Where a thick, fully relaxed film meets thick silicon across a (001) plane, the two lattices fall out of register and back again. Each such cycle holds one misfit dislocation, taken here as a perfect edge dislocation. The mean distance between neighbouring parallel lines is $D$. A common shortcut for it is $b_{\rm Si}/f$, where $b_{\rm Si}$ is the silicon repeat along the interface (one step between yellow dots) and $f$ is the misfit relative to silicon. The drawing sets the shortcut, in grey, under the spacing from an exact count of lattice steps, in black. Germanium is the real case; the two films above it are invented to stretch the misfit.

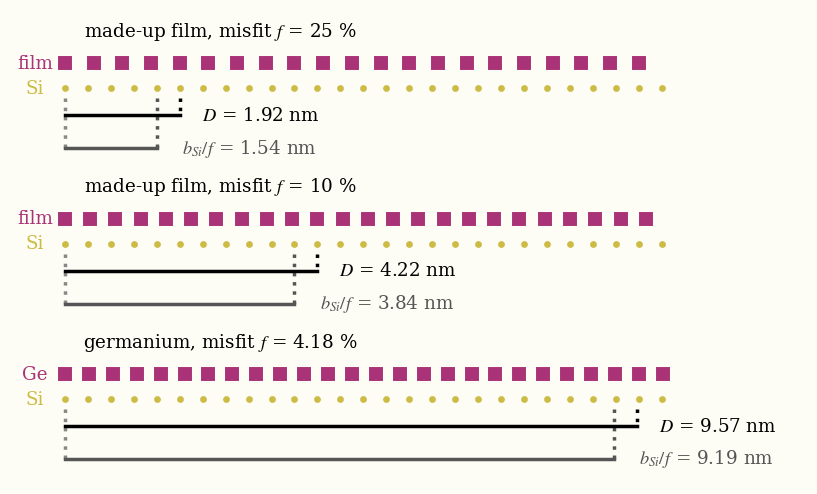

Count steps, not atoms, between the ends of each black bar. The eye can do this to the nearest whole step.

| Film | Si steps in $D$ | Film steps in $D$ | Shortcut too short by |
|---|---:|---:|---:|
| $f$ = 25 % | 5 | 4 | 1/5 = 20 % |
| $f$ = 10 % | 11 | 10 | 1/11 ≈ 9 % |
| germanium | 25 | 24 | 1/25 = 4 % |

The numerator in the last column comes from the right-hand ends of the bars. In each panel, hold the offset between the black and grey ends against the row of yellow dots. It is the same length all three times, and the dots tell you which length.

So the shortcut's absolute error doesn't depend on the misfit. Only the bar it is compared with grows. The algebra agrees: the exact spacing is the film's own repeat divided by $f$, and that repeat is $b_{\rm Si}(1+f)$, so

$$D=\frac{b_{\rm Si}(1+f)}{f}=\frac{b_{\rm Si}}{f}+b_{\rm Si}.$$

As a fraction of $D$, the shortfall is $f/(1+f)$. This gives the working range for a film with the larger lattice:

- **Within 1 %:** misfit up to about 1.0 %, or lines at least 100 silicon steps (38 nm) apart.
- **Within 5 %:** misfit up to about 5.3 %, or lines at least 20 steps (7.7 nm) apart.

Germanium falls inside the second range but well outside the first. Whether 4 % matters depends on what else is uncertain. A germanium film that kept a tenth of its misfit as strain would have its lines about 11 % further apart, so for a film whose relaxation is known no better than that, the shortcut is adequate. For a well-characterised film, add one $b_{\rm Si}$ and the error is gone.

For a film with the smaller lattice, use the size of the misfit and reverse the correction: the shortcut is then one silicon step too long.